## Potential expansion of the one-electron self-energy and cancellation of its ultraviolet poles

### Premises and conventions

Units are $\hbar=c=1$, the metric is $(+,-,-,-)$, and $\alpha=e^2/4\pi$. Loop integrals are taken in $D=4-2\epsilon$ dimensions with a mass scale $\mu$, so that $e^2\to e^2\mu^{2\epsilon}$, and

$$\Delta_\epsilon=\frac1\epsilon-\gamma_{\rm E}+\ln\frac{4\pi\mu^2}{m^2}.$$

An electron of mass $m$ moves in a static potential energy $V(\mathbf r)$. Its bound state $\psi$, normalised to one, has energy $E$ with $0<E<m$ and obeys

$$(\not p-\gamma^0V-m)\,\psi=0,\qquad p^0=E. \tag{1}$$

The photon propagator is taken in Feynman gauge, one photon loop is kept, and the level shift is the real part of the self-energy matrix element. The remaining momentum integrals over $\psi$ and $V$ are assumed to converge. Ultraviolet convergence of a loop is judged order by order in $V$, at fixed external momenta.

With $S=(\not p-\gamma^0V-m)^{-1}$, including the Feynman prescription $m^2\to m^2-i0$, the self-energy operator is

$$\Sigma=-ie^2\mu^{2\epsilon}\int\!\frac{d^Dk}{(2\pi)^D}\,\frac{\gamma^\mu\,S(p-k)\,\gamma_\mu}{k^2}. \tag{2}$$

Here $S(p-k)$ means that $p$ is replaced by $p-k$ in $S$. If $m$ is the physical mass, the bare mass is $m-\delta m$, where $\delta m$ is the value of the free self-energy at $\not p=m$. The corrected wave equation contains $\not p-\gamma^0V-m-(\Sigma-\delta m)$. A shift $\Delta E$ of the energy adds $\gamma^0\Delta E$ to this operator. Projection on $\bar\psi=\psi^\dagger\gamma^0$ gives, to first order in $\alpha$,

$$\Delta E={\rm Re}\,\langle\bar\psi|\Sigma-\delta m|\psi\rangle. \tag{3}$$

### Expansion in the potential

Let $S_0=(\not p-m)^{-1}$. Since $S^{-1}=S_0^{-1}-\gamma^0V$, multiplication by $S_0$ from the left and $S$ from the right gives $S=S_0+S_0\gamma^0VS$. The opposite order gives $S=S_0+S\gamma^0VS_0$. Inserting the second form into the first yields

$$S=S_0+S_0\gamma^0VS_0+S_0\gamma^0V\,S\,\gamma^0VS_0. \tag{4}$$

The three terms define the zero-, one- and many-potential parts of $\Sigma$.

A term with $n$ potentials has $n+1$ free electron propagators, each falling as $|k|^{-1}$, and one photon propagator falling as $|k|^{-2}$. In four dimensions its radial loop integrand, after rotation to Euclidean momenta, behaves as $|k|^{3-2-(n+1)}=|k|^{-n}$. For $n\ge2$ the integral converges at large $|k|$. Every order contained in the third term of (4) has $n\ge2$, so ultraviolet poles can arise from the first two terms alone.

### Zero-potential term

Set $q=p-k$. The Clifford algebra gives $\gamma^\mu\gamma_\mu=D$ and $\gamma^\mu\not q\,\gamma_\mu=-(D-2)\not q$, hence

$$\gamma^\mu(\not q+m)\gamma_\mu=-(2-2\epsilon)\not q+(4-2\epsilon)m.$$

The denominators combine through

$$\frac1{(q^2-m^2)(q-p)^2}=\int_0^1\!\frac{dx}{[(q-xp)^2-M^2]^2},\qquad M^2=(1-x)(m^2-xp^2).$$

After the shift $q\to q+xp$ the part odd in $q$ vanishes. Wick rotation gives

$$\int\!\frac{d^Dq}{(2\pi)^D}\frac1{(q^2-M^2)^2}=\frac{i\,\Gamma(\epsilon)}{(4\pi)^{2-\epsilon}}M^{-2\epsilon}. \tag{5}$$

Because $e^2/16\pi^2=\alpha/4\pi$, the free self-energy is

$$\Sigma^{(0)}=\frac{\alpha}{4\pi}\Gamma(\epsilon)\int_0^1\!dx\,\big[(4-2\epsilon)m-(2-2\epsilon)x\not p\big]\Big(\frac{4\pi\mu^2}{M^2}\Big)^{\epsilon}.$$

Now $\Gamma(\epsilon)(4\pi\mu^2/M^2)^\epsilon=\Delta_\epsilon-\ln(M^2/m^2)+O(\epsilon)$. The terms of order $\epsilon$ in the bracket, multiplied by $1/\epsilon$, leave $-2m+2x\not p$. Therefore, as $\epsilon\to0$,

$$\Sigma^{(0)}=\frac{\alpha}{4\pi}\Big\{(4m-\not p)\Delta_\epsilon-2m+\not p-\int_0^1\!dx\,(4m-2x\not p)\ln\frac{M^2}{m^2}\Big\}. \tag{6}$$

On the mass shell $M^2/m^2=(1-x)^2$. With $\int_0^1\ln(1-x)\,dx=-1$ and $\int_0^1x\ln(1-x)\,dx=-\frac34$,

$$\delta m=\frac{\alpha m}{4\pi}(3\Delta_\epsilon+4). \tag{7}$$

Off the mass shell define $\rho=(m^2-p^2)/m^2$ and $s=1-\rho$. Then $M^2/m^2=(1-x)(1-sx)$. In the bound state $p^2=E^2-\mathbf p^2<m^2$, so $\rho>0$ and both factors are positive for $0\le x<1$. Integration by parts gives

$$\int_0^1\!\ln(1-sx)\,dx=-1-\frac{\rho\ln\rho}{1-\rho},$$

$$\int_0^1\!x\ln(1-sx)\,dx=-\frac14-\frac1{2(1-\rho)}-\frac{\rho(2-\rho)}{2(1-\rho)^2}\ln\rho.$$

The second line uses $1-s^2=\rho(2-\rho)$. Subtracting (7) from (6) gives

$$\Sigma^{(0)}-\delta m=-\frac{\alpha}{4\pi}\Delta_\epsilon(\not p-m)+\Sigma_R(p),\qquad \Sigma_R=\frac{\alpha}{4\pi}(a+b\not p). \tag{8}$$

The coefficients follow by collecting the terms with and without $\not p$:

$$a=m\Big[-6-4\Big(-2-\frac{\rho\ln\rho}{1-\rho}\Big)\Big]=2m\Big[1+\frac{2\rho\ln\rho}{1-\rho}\Big], \tag{9}$$

$$b=1+2\Big[-\frac34-\frac14-\frac1{2(1-\rho)}-\frac{\rho(2-\rho)\ln\rho}{2(1-\rho)^2}\Big]=-\frac{2-\rho}{1-\rho}\Big[1+\frac{\rho\ln\rho}{1-\rho}\Big]. \tag{10}$$

As $\rho\to0$, $a\to2m$ and $b\to-2$, so $\Sigma_R$ vanishes at $\not p=m$, as the mass subtraction requires. At $\rho=1$ the expansion $\rho\ln\rho/(1-\rho)=-1+(1-\rho)/2+\dots$ gives the finite limits $a\to-2m$ and $b\to-\frac12$.

The coefficients $a/m$ and $-b$ approach each other near the mass shell and separate as $\rho$ grows, as the plot of (9) and (10) against $\rho$ shows. The scalar coefficient $a/m$ falls faster and changes sign already at $\rho\approx$ 0.28, whereas $-b$ does so only at $\rho=2$.

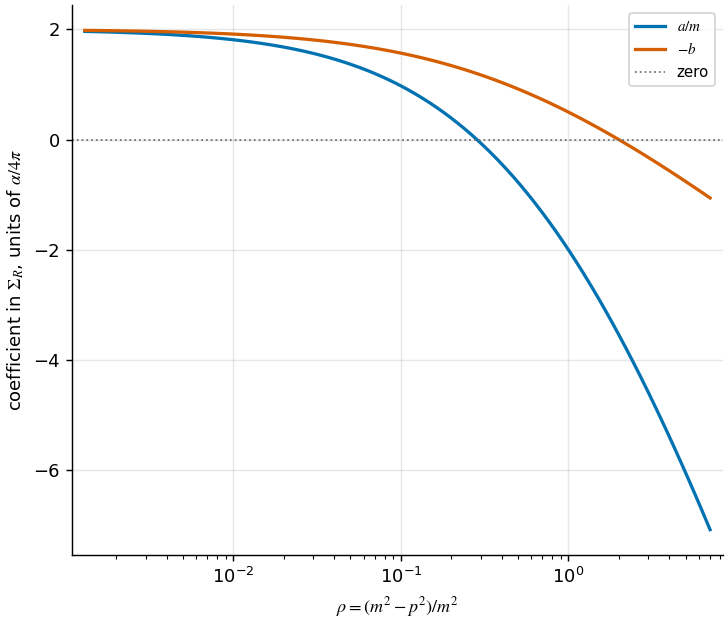

### One-potential term

In momentum space the second term of (4) contributes $\tilde V(\mathbf p'-\mathbf p)\,\Lambda^0(p',p)$ with $p'^0=p^0=E$ and

$$\Lambda^0=-ie^2\mu^{2\epsilon}\int\!\frac{d^Dk}{(2\pi)^D}\,\frac{\gamma^\mu S_0(p'-k)\gamma^0S_0(p-k)\gamma_\mu}{k^2}.$$

At large $k$ each electron propagator tends to $-\not k/k^2$. Replacing the integrand by $\gamma^\mu\not k\gamma^0\not k\gamma_\mu/(k^2-m^2)^3$ changes it by terms that fall at least one power faster than $|k|^{-4}$. Such terms converge at large $|k|$, so the replacement preserves the pole.

Under the symmetric integral $k_\nu k_\lambda\to g_{\nu\lambda}k^2/D$. Two contractions, each giving a factor $-(D-2)$, produce

$$\gamma^\mu\not k\gamma^0\not k\gamma_\mu\to\frac{(D-2)^2}{D}k^2\gamma^0.$$

Wick rotation also gives

$$\int\!\frac{d^Dk}{(2\pi)^D}\frac{k^2}{(k^2-m^2)^3}=\frac{i}{(4\pi)^{2-\epsilon}}\frac D4\,\Gamma(\epsilon)m^{-2\epsilon}. \tag{11}$$

The product of the two factors contains $(D-2)^2/4=(1-\epsilon)^2$, which tends to one. Hence

$$\Lambda^0=\frac{\alpha}{4\pi}\Delta_\epsilon\gamma^0+\Lambda^0_R, \tag{12}$$

where $\Lambda_R^0$ is the ultraviolet-finite remainder as $\epsilon\to0$.

### Cancellation

The pole parts of (8) and (12) add to

$$-\frac{\alpha}{4\pi}\Delta_\epsilon\,\langle\bar\psi|\not p-m-\gamma^0V|\psi\rangle=0 \tag{13}$$

by the Dirac equation (1). The level shift is therefore

$$\Delta E={\rm Re}\Big[\langle\bar\psi|\Sigma_R|\psi\rangle+\langle\bar\psi|\tilde V\Lambda^0_R|\psi\rangle+\langle\bar\psi|\Sigma^{(\ge2)}|\psi\rangle\Big]. \tag{14}$$

Here $\Sigma^{(\ge2)}$ is (2) with $S$ replaced by the third term of (4), and the middle matrix element includes the integration over both momenta. Equations (9) and (10) give the finite zero-potential part in closed form. If a constant $C$ is added to $\Delta_\epsilon$, the first term of (14) changes by $+(\alpha/4\pi)C\langle V\rangle$ and the second by $-(\alpha/4\pi)C\langle V\rangle$. Their sum is unchanged.

### Illustration: the 2s state of Ag$^{46+}$

Take a point nucleus of charge number $Z=$ 47, with $V=-\zeta/r$ and $\zeta=Z\alpha$. Momenta are measured in units of $m$ and lengths in units of $1/m$. For a constant unit two-spinor $\chi$, write

$$\psi(\mathbf r)=\frac1{\sqrt{4\pi W}}\begin{pmatrix}g\,\chi\\-if\,\boldsymbol\sigma\!\cdot\!\hat{\mathbf r}\,\chi\end{pmatrix}.$$

With $G=rg$ and $F=rf$, equation (1) becomes

$$G'-\frac Gr=\Big(1+E+\frac\zeta r\Big)F,\qquad F'+\frac Fr=\Big(1-E-\frac\zeta r\Big)G.$$

Insert $G=r^\eta(1+u_1r)e^{-\lambda r}$ and $F=r^\eta(v_0+v_1r)e^{-\lambda r}$. The lowest power of $r$ gives $\eta=\sqrt{1-\zeta^2}$ and $v_0=-\zeta/(1+\eta)$. The highest gives $\lambda^2=1-E^2$ and $v_1=-\lambda u_1/(1+E)$. The middle power gives

$$\eta u_1-\lambda=(1+E)v_0+\zeta v_1,\qquad(\eta+2)v_1-\lambda v_0=1-E-\zeta u_1.$$

Multiplying the first by $\lambda$, the second by $1+E$, and subtracting yields $\lambda(1+\eta)=\zeta E$. Thus

$$E=\sqrt{\frac{1+\eta}2},\qquad u_1=\frac{\lambda+(1+E)v_0}{\eta+\zeta\lambda/(1+E)}.$$

With $u_0=1$, the normalisation integral is

$$W=\int_0^\infty(G^2+F^2)\,dr=\sum_{i,j=0}^1(u_iu_j+v_iv_j)\frac{\Gamma(2\eta+1+i+j)}{(2\lambda)^{2\eta+1+i+j}}.$$

Let $P=|\mathbf p|=\lambda\tan\theta$. The transforms $\tilde g=\int_0^\infty r^2g\,j_0(Pr)\,dr$ and $\tilde f=\int_0^\infty r^2f\,j_1(Pr)\,dr$ follow from

$$\int_0^\infty r^{t-1}e^{-\lambda r}e^{iPr}dr=\Gamma(t)\Big(\frac{\cos\theta}\lambda\Big)^te^{it\theta}\equiv C_t+iS_t,$$

namely

$$\tilde g=\frac{S_{\eta+1}+u_1S_{\eta+2}}P,\qquad \tilde f=\frac{v_0S_\eta+v_1S_{\eta+1}}{P^2}-\frac{v_0C_{\eta+1}+v_1C_{\eta+2}}P.$$

The momentum-space spinor is proportional to $(\tilde g\chi,\,-\tilde f\boldsymbol\sigma\!\cdot\!\hat{\mathbf p}\chi)$. Consequently $\bar\psi\psi\propto\tilde g^2-\tilde f^2$ and $\bar\psi\not p\psi\propto E(\tilde g^2+\tilde f^2)+2P\tilde g\tilde f$, with common measure $2P^2dP/(\pi W)$. The zero-potential part is

$$\Delta E_0=\frac{\alpha m}{4\pi}\,\frac2{\pi W}\int_0^\infty\!P^2dP\,\Big\{\frac am(\tilde g^2-\tilde f^2)+b\big[E(\tilde g^2+\tilde f^2)+2P\tilde g\tilde f\big]\Big\},$$

where $\rho=1-E^2+P^2=\lambda^2/\cos^2\theta$.

The parameters are $\zeta=$ 0.3430, $E/m=$ 0.98472 and $\lambda/m=$ 0.1741. The Hellmann–Feynman theorem gives $\langle V\rangle=m\zeta\,dE/d\zeta=-m\zeta^2/(4E\eta)$, with $E$ on the right in units of $m$.

| Quantity | Value (eV) |
|---|---|
| Coefficient of $\Delta_\epsilon$, zero-potential term | 9.434 |
| Coefficient of $\Delta_\epsilon$, one-potential term | −9.434 |
| Finite part $\Delta E_0$ | −95.76 |

The first entry is computed from the momentum-space integral of $\bar\psi(\not p-m)\psi$, the second from $\langle V\rangle$. They cancel as (13) requires. The finite zero-potential contribution to the 2s self-energy, in Feynman gauge and with the stated $\Delta_\epsilon$, is $\Delta E_0=$ −95.76 eV.